# Appendix: The third-order dipolar term and its Padé resummation

## A.1 Model and conventions

Consider $N$ identical, rigid, nonpolarizable hard spheres of diameter $\sigma$ in a volume $V$, at number density $\rho=N/V$ and inverse temperature $\beta=1/k_BT$. The statistics are classical. Sphere $i$ carries at its centre a point dipole $\mu\mathbf e_i$, where $\mathbf e_i$ is a unit vector. Gaussian units are used; in SI units $\mu^2$ is replaced by $\mu^2/4\pi\varepsilon_0$.

With $\mathbf r_{ij}=\mathbf r_j-\mathbf r_i$ and $\hat{\mathbf r}_{ij}=\mathbf r_{ij}/r_{ij}$, the dipolar energy is

$$
W=\sum_{i<j}w_{ij},\qquad
w_{ij}=-\frac{\mu^2}{r_{ij}^3}\,\mathbf e_i\cdot\mathsf t(\hat{\mathbf r}_{ij})\cdot\mathbf e_j,\qquad
\mathsf t(\mathbf n)=3\,\mathbf n\mathbf n-\mathsf 1 .
\tag{A1}
$$

For any unit vector $\mathbf n$ the symmetric tensor $\mathsf t(\mathbf n)$ has the eigenvalues $2,-1,-1$. Hence

$$
\operatorname{Tr}\mathsf t=0,\qquad \operatorname{Tr}\mathsf t^2=6,\qquad \operatorname{Tr}\mathsf t^3=6 .
\tag{A2}
$$

The reference system is the hard-sphere fluid at the same density, with Helmholtz free energy $A_0$. It is taken to be homogeneous and isotropic, with pair and triplet densities $\rho^2g_2$ and $\rho^3g_3$. The functions $g_2$ and $g_3$ vanish when any two cores overlap, and they are assumed to be bounded uniformly in system size and over the densities considered. The thermodynamic limit is taken term by term in the expansion in $\mu^2$.

The reduced variables are

$$
\rho^*=\rho\sigma^3,\qquad \eta=\frac{\pi\rho^*}{6},\qquad
\lambda=\frac{\beta\mu^2}{\sigma^3},\qquad
y=\frac{4\pi}{9}\rho\beta\mu^2=\frac83\,\eta\lambda .
\tag{A3}
$$

The dipolar free energy per particle, in units of $k_BT$, is $f=\beta(A-A_0)/N$. The term of order $\lambda^n$ in $A$ is written $A_n$, and $f_n=\beta A_n/N$.

## A.2 Cumulant expansion and the parity rule

The kinetic factors of the partition function do not depend on $\mu$. The ratio of the partition functions with and without dipoles is therefore a reference average,

$$
\beta(A-A_0)=-\ln\left\langle e^{-\beta W}\right\rangle_0 .
\tag{A4}
$$

In the reference system the orientations are independent of one another and of the positions, and each is uniformly distributed over the unit sphere. An average over orientations, denoted $\langle\cdots\rangle_e$, can thus be done first, with

$$
\langle\mathbf e_i\rangle_e=0,\qquad \langle\mathbf e_i\mathbf e_i\rangle_e=\tfrac13\,\mathsf 1 .
\tag{A5}
$$

Call each factor $w_{ij}$ a bond between particles $i$ and $j$. The substitution $\mathbf e_i\to-\mathbf e_i$ leaves the reference distribution unchanged and reverses the sign of every bond attached to $i$. This gives a parity rule: a product of bonds averages to zero if any particle is attached to an odd number of them.

A single bond fails the rule, so $\langle W\rangle_0=0$ and $A_1=0$. Because the mean vanishes, the second and third cumulants of $W$ equal its second and third moments. Expansion of the logarithm in (A4) then gives

$$
\beta(A-A_0)=-\frac{\beta^2}{2}\langle W^2\rangle_0+\frac{\beta^3}{6}\langle W^3\rangle_0+O(\lambda^4).
\tag{A6}
$$

## A.3 Second order

A product of two bonds passes the parity rule when both join the same pair. Applying (A5) to both ends and then using (A2),

$$
\langle w_{12}^2\rangle_e=\frac{\mu^4}{r_{12}^6}\,\frac{\operatorname{Tr}\mathsf t^2}{9}=\frac{2\mu^4}{3r_{12}^6}.
$$

The reference average of a sum over unordered pairs is $N\rho/2$ times the integral of the summand weighted by $g_2$. The first term of (A6) becomes

$$
f_2=-\frac{\rho\,(\beta\mu^2)^2}{6}\,I_{dd},\qquad
I_{dd}=\int\frac{g_2(r)}{r^6}\,d^3r .
\tag{A7}
$$

The integrand is nonnegative and does not vanish identically, so $A_2<0$.

## A.4 Third order

Three bonds can be arranged in the following ways.

1. All three join the same pair. Each of the two particles then carries three bonds, and the average vanishes.
2. Two join the same pair and the third joins a different pair. Both ends of the third bond then carry an odd number of bonds, and the average vanishes.
3. They join three different pairs. If no particle is to carry an odd number of bonds, they must close into a triangle.

There are $N(N-1)(N-2)/6$ triangles, and the three bonds of each occur in $3!$ orders in $W^3$. The sum therefore runs over all ordered triples of distinct particles, whose density is $\rho^3g_3$. Integration over the position of particle 1 gives a factor $V$, so that

$$
\langle W^3\rangle_0=N\rho^2\iint g_3(1,2,3)\,\langle w_{12}w_{23}w_{31}\rangle_e\;d^3r_2\,d^3r_3 .
\tag{A8}
$$

Each orientation appears twice in the product. By (A5), each average contributes a factor $1/3$ and contracts two neighbouring tensors. The three minus signs of (A1) leave an overall minus sign:

$$
\langle w_{12}w_{23}w_{31}\rangle_e=-\frac{\mu^6}{27}\,
\frac{\operatorname{Tr}[\mathsf t(\mathbf n_1)\mathsf t(\mathbf n_2)\mathsf t(\mathbf n_3)]}{(r_{12}r_{13}r_{23})^3},
\tag{A9}
$$

where $\mathbf n_1=\hat{\mathbf r}_{12}$, $\mathbf n_2=\hat{\mathbf r}_{23}$ and $\mathbf n_3=\hat{\mathbf r}_{31}$. Multiplying out the three factors and collecting the terms with three, two, one and no dyads gives

$$
\operatorname{Tr}[\mathsf t(\mathbf n_1)\mathsf t(\mathbf n_2)\mathsf t(\mathbf n_3)]
=27(\mathbf n_1\cdot\mathbf n_2)(\mathbf n_2\cdot\mathbf n_3)(\mathbf n_3\cdot\mathbf n_1)
-9\sum_{k<l}(\mathbf n_k\cdot\mathbf n_l)^2+9-3 .
$$

Let $\theta_i$ be the interior angle of the triangle at particle $i$, and let $C=\cos\theta_1\cos\theta_2\cos\theta_3$. The vectors $\mathbf n_k$ run head to tail around the triangle, so

$$
\mathbf n_1\cdot\mathbf n_2=-\cos\theta_2,\qquad
\mathbf n_2\cdot\mathbf n_3=-\cos\theta_3,\qquad
\mathbf n_3\cdot\mathbf n_1=-\cos\theta_1 .
$$

The angles sum to $\pi$, which implies $\cos\theta_3+\cos\theta_1\cos\theta_2=\sin\theta_1\sin\theta_2$. Squaring this relation and eliminating the sines gives $\sum_i\cos^2\theta_i=1-2C$. The trace is then

$$
\operatorname{Tr}[\mathsf t(\mathbf n_1)\mathsf t(\mathbf n_2)\mathsf t(\mathbf n_3)]
=-27C-9(1-2C)+6=-3(1+3C).
\tag{A10}
$$

The average (A9) equals $\mu^6(1+3C)/[9(r_{12}r_{13}r_{23})^3]$. Inserting it in (A8) and including the factor $1/6$ of (A6) yields the third-order term,

$$
\boxed{\;\frac{\beta A_3}{N}=\frac{(\beta\mu^2)^3\rho^2}{54}\,I_{ddd}\;}
\tag{A11}
$$

with

$$
I_{ddd}=\iint g_3(1,2,3)\,
\frac{1+3\cos\theta_1\cos\theta_2\cos\theta_3}{(r_{12}r_{13}r_{23})^3}\;d^3r_2\,d^3r_3 .
\tag{A12}
$$

This integral converges absolutely. To see this, take as variables the vectors along the longest side, of length $L$, and the shortest side, of length $\ell\ge\sigma$. By the triangle inequality the remaining side is at least $L/2$, so the integrand is bounded in magnitude by a constant times $L^{-6}\ell^{-3}$. Integration over $\sigma\le\ell\le L$ leaves a multiple of $\int_\sigma^\infty L^{-4}\ln(L/\sigma)\,dL$, which is finite. The integral $I_{dd}$ also converges absolutely, so neither $A_2$ nor $A_3$ depends on the shape of the sample in the thermodynamic limit.

## A.5 The integrals for dilute hard spheres

As $\rho\to0$, the functions $g_2$ and $g_3$ tend to the Boltzmann factors of two and three hard spheres. Let $B(r)$ equal 1 for $r<\sigma$ and 0 otherwise. Then

$$
g_2\to1-B(r),\qquad g_3\to[1-B(r_{12})][1-B(r_{23})][1-B(r_{31})].
$$

The bounds just established allow these limits to be taken under the integrals. The pair integral is

$$
I_{dd}^{(0)}=4\pi\int_\sigma^\infty\frac{dr}{r^4}=\frac{4\pi}{3\sigma^3},
\tag{A13}
$$

where the superscript marks the dilute limit.

For the triplet integral define the truncated tensor $\mathsf T(\mathbf r)=[1-B(r)]\,\mathsf t(\hat{\mathbf r})/r^3$ and its Fourier transform $\tilde{\mathsf T}(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\,\mathsf T(\mathbf r)\,d^3r$. The components of $\mathsf t$ are spherical harmonics of degree 2. The expansion of a plane wave in spherical waves therefore gives

$$
\int e^{-i\mathbf k\cdot\mathbf r}\,\mathsf t(\hat{\mathbf r})\,d\Omega=-4\pi j_2(kr)\,\mathsf t(\hat{\mathbf k}),
$$

with $j_l$ a spherical Bessel function. The radial integral follows from $(d/dx)[j_1(x)/x]=-j_2(x)/x$:

$$
\tilde{\mathsf T}(\mathbf k)=-4\pi\,\mathsf t(\hat{\mathbf k})\int_\sigma^\infty\frac{j_2(kr)}{r}\,dr
=-4\pi\,\frac{j_1(k\sigma)}{k\sigma}\,\mathsf t(\hat{\mathbf k}).
$$

The transform of $B$ is $\tilde B(k)=4\pi\sigma^3j_1(k\sigma)/(k\sigma)$, and so

$$
\tilde{\mathsf T}(\mathbf k)=-\frac{\tilde B(k)}{\sigma^3}\,\mathsf t(\hat{\mathbf k}).
\tag{A14}
$$

By (A10), $-3I_{ddd}^{(0)}$ is the integral of $\operatorname{Tr}[\mathsf T(\mathbf r_{12})\mathsf T(\mathbf r_{23})\mathsf T(\mathbf r_{31})]$, a closed chain of convolutions. Since $\mathsf T$ is square integrable and $\tilde{\mathsf T}$ is bounded, the convolution theorem and Parseval's theorem apply. With $\operatorname{Tr}\mathsf t^3=6$,

$$
-3I_{ddd}^{(0)}=\int\frac{d^3k}{(2\pi)^3}\operatorname{Tr}\tilde{\mathsf T}^3
=-\frac{6}{\sigma^9}\int\frac{d^3k}{(2\pi)^3}\,\tilde B^3 .
$$

The same theorems, applied in reverse to the scalar $B$, give

$$
I_{ddd}^{(0)}=\frac{2}{\sigma^9}\iint B(r_{12})B(r_{23})B(r_{31})\,d^3r_2\,d^3r_3 .
\tag{A15}
$$

At fixed $r_{12}=r$, the integral over $\mathbf r_3$ is the volume common to two balls of radius $\sigma$ whose centres are a distance $r$ apart. For $r\le2\sigma$ this region consists of two equal caps, with total volume

$$
v(r)=2\pi\int_{r/2}^{\sigma}(\sigma^2-z^2)\,dz
=\frac{4\pi\sigma^3}{3}\left(1-\frac{3r}{4\sigma}+\frac{r^3}{16\sigma^3}\right).
\tag{A16}
$$

The remaining integral is

$$
4\pi\int_0^\sigma r^2v(r)\,dr=\frac{16\pi^2\sigma^6}{3}\left(\frac13-\frac3{16}+\frac1{96}\right)=\frac{5\pi^2\sigma^6}{6},
$$

and (A15) becomes

$$
\boxed{\;I_{ddd}^{(0)}=\frac{5\pi^2}{3\sigma^3}\;}
\tag{A17}
$$

With (A13) and (A17), the leading density dependence of the two perturbation terms is

$$
f_2^{(0)}=-\frac{2\pi}{9}\rho^*\lambda^2=-\frac{3y^2}{16\eta},\qquad
f_3^{(0)}=\frac{5\pi^2}{162}\rho^{*2}\lambda^3=\frac{15y^3}{256\eta}.
\tag{A18}
$$

Their ratio is $f_3^{(0)}/f_2^{(0)}=-5y/16$.

## A.6 Bounds at arbitrary coupling

Jensen's inequality gives $\langle e^{-\beta W}\rangle_0\ge e^{-\beta\langle W\rangle_0}=1$. By (A4), therefore, $f\le0$.

A lower bound follows from electrostatics. Replace each point dipole by a charge layer on the surface of its core, of radius $a=\sigma/2$, with surface density $3\mu\cos\vartheta/(4\pi a^3)$, where $\vartheta$ is measured from $\mathbf e_i$. Outside the core the potential of this layer is $\mu\cos\vartheta/r^2$, that of the point dipole. By the reciprocity of electrostatic energies, applied to each layer in turn, two nonoverlapping layers interact through $w_{ij}$. The self-energy of one layer is

$$
\frac12\oint\frac{3\mu\cos\vartheta}{4\pi a^3}\,\frac{\mu\cos\vartheta}{a^2}\,dS=\frac{\mu^2}{2a^3}=\frac{4\mu^2}{\sigma^3}.
$$

The total energy of the layers, $W+4N\mu^2/\sigma^3$, equals the field energy $\int E^2\,d^3r/8\pi$ and cannot be negative. Hence $\beta W\ge-4N\lambda$ in every allowed configuration, which is Onsager's bound. Inserting it in (A4) and combining the two results,

$$
-4\lambda\le f\le0 .
\tag{A19}
$$

Thus $|A-A_0|$ cannot grow faster than $\mu^2$. The truncation $f_2$ violates the lower bound at large $\lambda$. When $I_{ddd}>0$, the truncation $f_2+f_3$ violates the upper bound.

## A.7 The Padé approximant

Assume $I_{ddd}>0$, as (A17) establishes in the dilute limit. Write $f_2=b_2\lambda^2$ and $f_3=b_3\lambda^3$, so that $b_2<0<b_3$. The approximation now introduced is to represent $f$ by a rational function of $\lambda$ that reproduces the series through $\lambda^3$ and has no further free coefficient.

Four coefficients are known, those of $\lambda^0$ to $\lambda^3$, so the degrees of numerator and denominator must sum to 3. The series begins at $\lambda^2$, so the numerator must have degree at least 2. Degree 3 gives back the polynomial $f_2+f_3$, which conflicts with (A19). The remaining choice is

$$
f_P=\frac{p_0+p_1\lambda+p_2\lambda^2}{1+d_1\lambda}.
$$

Matching successive powers of $\lambda$ gives $p_0=p_1=0$, $p_2=b_2$ and $-p_2d_1=b_3$. Therefore $d_1\lambda=-A_3/A_2$, and the result is Stell's Padé approximant,

$$
\boxed{\;A_P=A_0+\frac{A_2}{1-A_3/A_2}\;}
\tag{A20}
$$

For $|A_3/A_2|<1$ this is the sum of the geometric series whose first two terms are $A_2$ and $A_3$. To find its behaviour at strong coupling, define

$$
s=-\frac{A_3}{A_2}=\frac{\rho\beta\mu^2I_{ddd}}{9I_{dd}} .
$$

Since $s>0$, the denominator $1+s$ has no zero at positive coupling. Using (A7) to express $A_2/s$,

$$
\frac{A_P-A_0}{N}=-\frac{3\mu^2I_{dd}^2}{2I_{ddd}}\,\frac{s}{1+s}
\;\longrightarrow\;-\frac{3\mu^2I_{dd}^2}{2I_{ddd}}\qquad(s\to\infty).
\tag{A21}
$$

The integrals belong to the hard-sphere fluid and depend on neither $\mu$ nor $T$. At fixed density, $A_P-A_0$ thus crosses over from $\mu^4$ at weak coupling to a temperature-independent multiple of $\mu^2$ at strong coupling. Because $s/(1+s)$ rises from 0 towards 1, the approximant satisfies (A19) for all $\lambda$ if and only if $\sigma^3I_{dd}^2/I_{ddd}\le8/3$.

For the dilute integrals this ratio is $16/15$, so the condition is met, and

$$
f_P^{(0)}=-\frac{3y^2}{16\eta}\,\frac{1}{1+5y/16}
=-\frac{3y^2}{16\eta}\left(1-\frac{5}{16}y+\frac{25}{256}y^2+\cdots\right).
\tag{A22}
$$

As $\lambda\to\infty$ at fixed $\eta$, $f_P^{(0)}/\lambda\to-8/5$.

## A.8 Comparison with the mean spherical approximation

The mean spherical approximation (MSA) supplements the Ornstein–Zernike equation for the total and direct correlation functions,

$$
h(1,2)=c(1,2)+\rho\int\langle c(1,3)\,h(3,2)\rangle_{\mathbf e_3}\,d^3r_3,
$$

with the conditions $h=-1$ for $r<\sigma$ and $c=-\beta w_{12}$ for $r>\sigma$. We use Wertheim's solution of these equations for the isotropic fluid as a known result. It has the form

$$
h(1,2)=h_S(r)+h_\Delta(r)\,\mathbf e_1\cdot\mathbf e_2+h_D(r)\,\mathbf e_1\cdot\mathsf t(\hat{\mathbf r})\cdot\mathbf e_2 ,
$$

and the parameter $\xi=\eta\int_\sigma^\infty h_D(r)\,dr/r$ satisfies

$$
q(2\xi)-q(-\xi)=3y,\qquad q(x)=\frac{(1+2x)^2}{(1-x)^4},\qquad 0\le\xi<\tfrac12 .
\tag{A23}
$$

The derivative $q'(x)=4(1+2x)(2+x)/(1-x)^5$ is positive for $-1/2<x<1$. The left side of (A23) therefore rises monotonically from zero to infinity, and each $y\ge0$ has one root $\xi$.

The mean dipolar energy per particle is $U/N=(\rho/2)\int\langle(1+h)\,w_{12}\rangle_e\,d^3r$, taken over $r>\sigma$. The isotropic part of $1+h$ drops out by the parity rule, and the $h_\Delta$ part drops out because $\operatorname{Tr}\mathsf t=0$. The $h_D$ part has the angular factor $\operatorname{Tr}\mathsf t^2/9=2/3$, so

$$
\frac{\beta U}{N}=-\frac{4\pi}{3}\rho\beta\mu^2\int_\sigma^\infty\frac{h_D(r)}{r}\,dr=-\frac{3y\xi}{\eta}.
$$

Differentiation of (A4) at fixed density gives $y\,\partial f/\partial y=\beta U/N$. We define the MSA free energy by integrating this relation from $y=0$. An integration by parts, with (A23) for $y(\xi)$, gives

$$
f_{\rm MSA}=-\frac3\eta\int_0^y\xi(y')\,dy'
=-\frac1\eta\left[3y\xi-\tfrac12P(2\xi)-P(-\xi)\right],
\tag{A24}
$$

where $P(x)=\int_0^xq(x')\,dx'=x(1+x+x^2)/(1-x)^3$.

At fixed $\lambda$, low density means small $y$. From $q(x)=1+8x+30x^2+76x^3+\cdots$, equation (A23) reads

$$
\frac y8=\xi+\frac{15}{4}\xi^2+\frac{57}{2}\xi^3+\cdots .
$$

Solving by successive substitution,

$$
\xi=\frac y8-\frac{15}{4}\left(\frac y8\right)^2-\frac38\left(\frac y8\right)^3+\cdots ,
$$

where the last coefficient is $2(15/4)^2-57/2$. Term-by-term integration in (A24) yields

$$
f_{\rm MSA}=-\frac{3y^2}{16\eta}\left(1-\frac5{16}y-\frac{3}{1024}y^2+\cdots\right).
\tag{A25}
$$

The first two terms are $f_2^{(0)}$ and $f_3^{(0)}$ of (A18). At any density, the expanded MSA free energy therefore coincides through third order with the perturbation series evaluated with the dilute integrals (A13) and (A17). It differs from the Padé form (A22) at order $y^4$.

At strong coupling $\xi\to1/2$, and (A24) gives $f_{\rm MSA}\sim-3y/(2\eta)=-4\lambda$. Both approximations grow as $\mu^2$. The MSA attains the limiting slope of the lower bound (A19), while the dilute Padé form has $2/5$ of that slope.

## A.9 Two terms absent from both dilute forms

The first density correction in the Mayer expansion of the hard-sphere pair function is $g_2=1+\rho v(r)$ for $\sigma<r<2\sigma$, with no correction of this order at larger $r$. By (A16) it adds to $I_{dd}$ the amount

$$
4\pi\rho\int_\sigma^{2\sigma}\frac{v(r)}{r^4}\,dr=\frac{\pi^2}{18}(1+6\ln2)\,\rho .
$$

Through (A7), it contributes to $f$ the term

$$
\delta f_\rho=-\frac{\pi^2}{108}(1+6\ln2)\,\rho^{*2}\lambda^2 .
\tag{A26}
$$

The part of $f$ linear in density is given by the second virial coefficient, as $-(\rho/2)\int_{r>\sigma}\langle e^{-\beta w_{12}}-1\rangle_e\,d^3r$. Its $\lambda^4$ term requires $\langle w_{12}^4\rangle_e$. With $u=\mathbf e_1\cdot\hat{\mathbf r}$ one has $|\mathsf t\cdot\mathbf e_1|^2=1+3u^2$. Averaging over $\mathbf e_2$ and then over $u$ gives

$$
\langle(\mathbf e_1\cdot\mathsf t\cdot\mathbf e_2)^4\rangle_e=\frac15\int_0^1(1+3u^2)^2\,du=\frac{24}{25}.
$$

Since $\int_{r>\sigma}r^{-12}\,d^3r=4\pi/(9\sigma^9)$, the term is

$$
\delta f_\lambda=-\frac12\cdot\frac1{4!}\cdot\frac{24}{25}\cdot\frac{4\pi}{9}\,\rho^*\lambda^4=-\frac{2\pi}{225}\,\rho^*\lambda^4 .
\tag{A27}
$$

Every term of the series (A22) and (A25) is proportional to $y^n/\eta$, that is, to $\rho^{*\,n-1}\lambda^n$. Neither series therefore contains (A26) or (A27).

## A.10 Numerical illustration

Take a model fluid with an assumed reduced density $\rho^*$ = 0.1, for which $\eta$ = 0.0524, and the four assumed couplings in the table. The truncated series come from (A18), the Padé values from the closed form in (A22), and the MSA values from (A24) with the root $\xi$ of (A23).

| $\lambda$ | $y$ | $\xi$ | $f_2^{(0)}$ | $f_2^{(0)}+f_3^{(0)}$ | $f_P^{(0)}$ | $f_{\rm MSA}$ | $f_P^{(0)}/f_{\rm MSA}$ |
|---|---|---|---|---|---|---|---|
| 1 | 0.140 | 0.0163 | −0.06981 | −0.06677 | −0.06689 | −0.06679 | 1.002 |
| 4 | 0.559 | 0.0536 | −1.117 | −0.9221 | −0.9510 | −0.9368 | 1.015 |
| 16 | 2.23 | 0.125 | −17.87 | −5.395 | −10.52 | −10.07 | 1.046 |
| 32 | 4.47 | 0.165 | −71.49 | 28.33 | −29.83 | −28.88 | 1.033 |

The third-order polynomial changes sign at $y=16/5$, which at this density is $\lambda$ = 22.9. In the last row it is positive and violates (A19). The Padé and MSA values lie between $-4\lambda$ and 0 in all four rows.

The ratio $f/\lambda$, which (A19) confines between $-4$ and 0, is plotted against $\lambda$ for the four approximations at $\rho^*$ = 0.1. The third-order polynomial leaves this band through the upper bound at $\lambda$ = 22.9, and the second-order term leaves it through the lower bound at $\lambda$ = 57.3. The Padé and MSA curves flatten, stay inside the band and remain close to each other over the whole range shown.

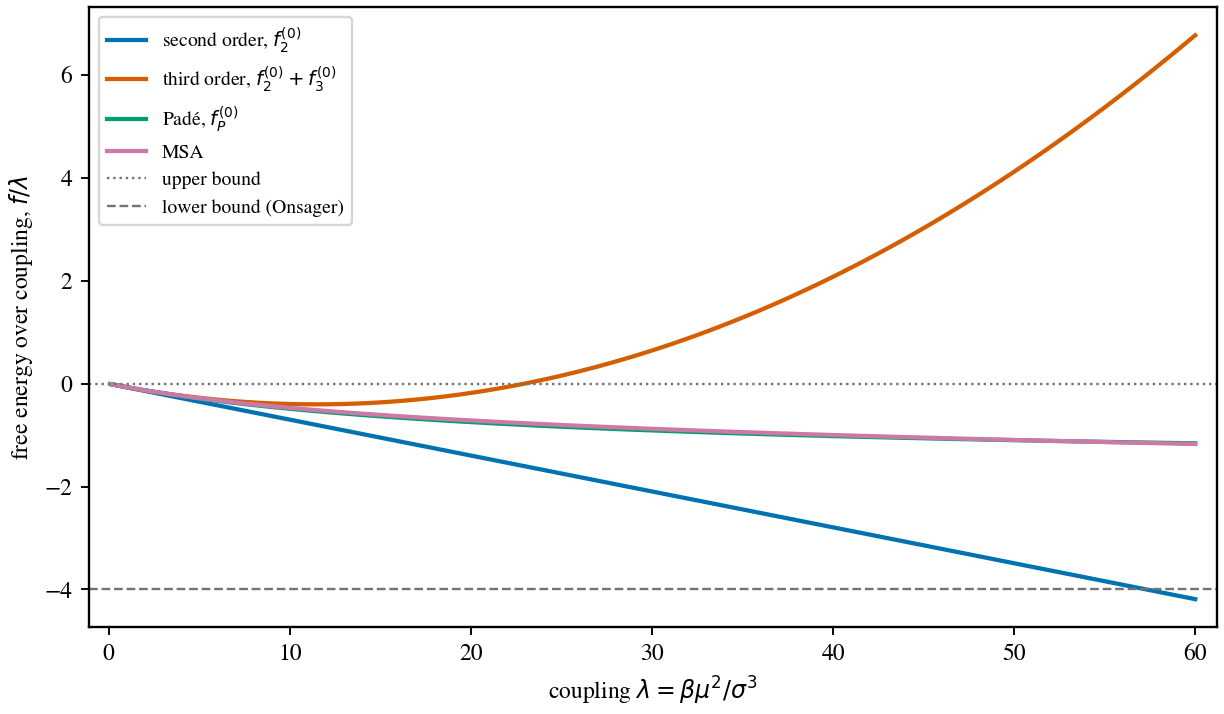

In the first row the Padé and MSA values differ by 1.1 × 10⁻⁴, whereas (A26) and (A27) give $\delta f_\rho$ = −0.00471 and $\delta f_\lambda$ = −0.00279. Each of these terms exceeds that difference in magnitude. The two approximations, which share the coefficients $4\pi/3$ and $5\pi^2/3$ of the dilute integrals, are thus closer to each other at this state than the size of either term that both omit.